\section*{Oxygen depletion and the gallium yield in halide-vapour epitaxy of gallium oxide}

When gallium oxide is deposited from GaCl and oxygen, every four GaCl molecules converted take three O$_2$ molecules out of the gas. A simple closed formula for the equilibrium yield ignores this and keeps the oxygen pressure at its inlet value. The correction follows from the same mass balance, and it lowers the yield.

\subsection*{The formula and its premises}

The deposition reaction is
\begin{equation}
2\,\mathrm{GaCl} + \tfrac32\,\mathrm{O_2} \rightleftharpoons \mathrm{Ga_2O_3(s)} + \mathrm{Cl_2}.
\end{equation}
Consider a parcel of ideal gas that reaches equilibrium with the solid at fixed temperature and volume. Each partial pressure is then proportional to the amount of that gas. Inlet pressures are those in the parcel at the deposition temperature before any reaction. The inlet gas contains no Cl$_2$, GaCl is the one gallium species in the gas, and the pure solid has unit activity. All pressures $P$ below are divided by the standard pressure of 1 bar, so they are pure numbers.

Let $P_0$ be the inlet GaCl pressure, $B$ the inlet O$_2$ pressure and $y$ the yield, the fraction of gallium that ends up in the solid. The stoichiometry gives
\begin{equation}
P_{\mathrm{GaCl}} = P_0(1-y),\qquad
P_{\mathrm{Cl_2}} = \tfrac12 P_0\,y,\qquad
P_{\mathrm{O_2}} = B - \tfrac34 P_0\,y .
\label{eq:balance}
\end{equation}
The equilibrium condition is
\begin{equation}
K = \frac{P_{\mathrm{Cl_2}}}{P_{\mathrm{GaCl}}^{2}\,P_{\mathrm{O_2}}^{3/2}} .
\label{eq:K}
\end{equation}

The assumption of excess oxygen enters here: $P_{\mathrm{O_2}}$ is replaced by $B$. With $A = 2KB^{3/2}$ and $a = AP_0$, equation \eqref{eq:K} becomes
\begin{equation}
\frac{y_0}{(1-y_0)^2} = a ,
\label{eq:zero}
\end{equation}
where $y_0$ denotes the yield under this assumption. In terms of the GaCl pressure this is $AP_{\mathrm{GaCl}}^2 + P_{\mathrm{GaCl}} - P_0 = 0$. Its positive root gives
\begin{equation}
P_{\mathrm{GaCl}} = \frac{\sqrt{1+4AP_0}-1}{2A},\qquad
y_0 = 1-\frac{P_{\mathrm{GaCl}}}{P_0} .
\label{eq:closed}
\end{equation}

\subsection*{Letting the oxygen run down}

Now keep the full oxygen balance. Define the inlet ratio $\rho = P_0/B$ and take $\rho < 4/3$, so that there is enough oxygen to convert all the gallium. Inserting \eqref{eq:balance} into \eqref{eq:K} gives
\begin{equation}
\frac{y}{(1-y)^2} = a\left(1-\tfrac34\rho y\right)^{3/2} .
\label{eq:full}
\end{equation}
Between $y=0$ and $y=1$ the left side rises from zero without bound, while the right side falls and stays positive. There is therefore one solution. The right side is smaller than $a$, so the solution lies below $y_0$.

For the first correction, take the logarithm of \eqref{eq:full} and expand to first order in $\rho$ at fixed $a$, with $y = y_0+\delta y$. The left side changes by
\begin{equation}
\left(\frac{1}{y_0}+\frac{2}{1-y_0}\right)\delta y
= \frac{1+y_0}{y_0(1-y_0)}\,\delta y ,
\end{equation}
and the right side by $-\tfrac32\cdot\tfrac34\,\rho y_0$. Equating the two gives
\begin{equation}
\delta y = -\frac98\,\rho\,\frac{y_0^2(1-y_0)}{1+y_0} .
\label{eq:first}
\end{equation}

The factor $9/8$ is the oxygen exponent $3/2$ times the $3/4$ O$_2$ consumed per GaCl. The correction vanishes at both ends of the yield scale. At low yield little oxygen is consumed; near full yield little gallium is left to respond.

\subsection*{A ceiling that does not need the equilibrium constant}

The yield enters \eqref{eq:first} through $f(y_0) = y_0^2(1-y_0)/(1+y_0)$. Setting $f'(y_0)=0$ for $0<y_0<1$ leads to $1-y_0-y_0^2=0$, so the maximum lies at $g = (\sqrt5-1)/2$. Since $1-g=g^2$ and $1+g=1/g$, the maximum value is $f(g)=g^5$. Hence
\begin{equation}
|\delta y| \le \frac98\,g^5\rho ,
\label{eq:ceiling}
\end{equation}
with a numerical coefficient $\tfrac98 g^5$ of 0.101. This limits the first-order loss for any value of $K$.

\subsection*{A numerical example: the size of the correction}

Take an inlet GaCl pressure of 0.01 bar. The model reactor has an assumed inlet O$_2$ pressure of 0.05 bar and an assumed equilibrium constant $K$ of 100000. The numbers that follow belong to this model.

The inlet ratio $\rho$ is 0.200 and $a$ is 22.4. Equation \eqref{eq:closed} gives a yield of 80.97 percent. The first-order correction lowers it by 1.55 percentage points. Solving \eqref{eq:full} numerically gives a yield of 79.29 percent, a loss of 1.68 points. The first-order term thus accounts for 92 percent of the full loss. If $K$ is left open, the ceiling \eqref{eq:ceiling} on the first-order loss is 2.03 points at the same inlet pressures.

The loss is largest at intermediate $K$ and fades towards both ends; near its maximum the full loss slightly exceeds the ceiling, which limits only the first-order term. Both losses are plotted against $K$ for inlet pressures fixed at 0.01 bar of GaCl and 0.05 bar of O$_2$.

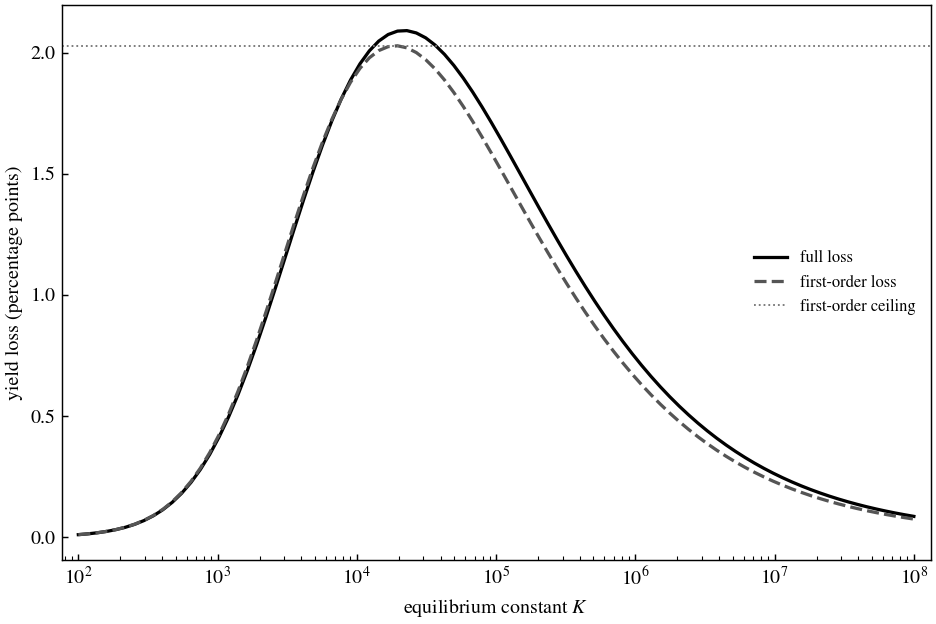

The effect is larger when expressed as unreacted GaCl. Its pressure rises from 0.00190 bar to 0.00207 bar, an increase of 8.8 percent.

In this model, the loss falls as the inlet oxygen pressure rises through the three values in the table. The table keeps the same $K$ and inlet GaCl pressure; its other two oxygen pressures are also assumed. Losses are in percentage points.

\begin{center}
\begin{tabular}{cccc}
\hline
Inlet O$_2$ (bar) & $y_0$ (percent) & First-order loss & Full loss \\
\hline
0.05 & 80.97 & 1.55 & 1.68 \\
0.1 & 88.19 & 0.55 & 0.58 \\
0.2 & 92.80 & 0.18 & 0.19 \\
\hline
\end{tabular}
\end{center}

The trend follows from \eqref{eq:first}. For large $a$, equation \eqref{eq:zero} gives $1-y_0 \simeq a^{-1/2}$, and therefore
\begin{equation}
|\delta y| \simeq \frac{9}{16}\,\frac{\rho}{\sqrt a}
= \frac{9}{16\sqrt{2K}}\,P_0^{1/2}B^{-7/4} .
\end{equation}
In this limit, a higher GaCl supply increases the first-order loss as a square root. Doubling the inlet oxygen divides it by $2^{7/4}$.

\subsection*{A correction by using the closed formula twice}

The closed formula can also bracket the full solution:
\begin{enumerate}
\item Calculate $y_0$ from \eqref{eq:closed} with the inlet oxygen pressure $B$.
\item Calculate the depleted oxygen pressure $B' = B-\tfrac34P_0y_0$.
\item Use \eqref{eq:closed} again with $A' = 2KB'^{3/2}$ to obtain a second yield $y'$.
\end{enumerate}
Because the full solution has $y<y_0$, its oxygen pressure is above $B'$. The yield in \eqref{eq:zero} increases with $a$, so
\begin{equation}
y' < y < y_0 .
\end{equation}
For the model of the numerical example, with an inlet O$_2$ pressure of 0.05 bar, $y'$ is 79.25 percent. The full yield therefore lies between this value and 80.97 percent, without a numerical root search.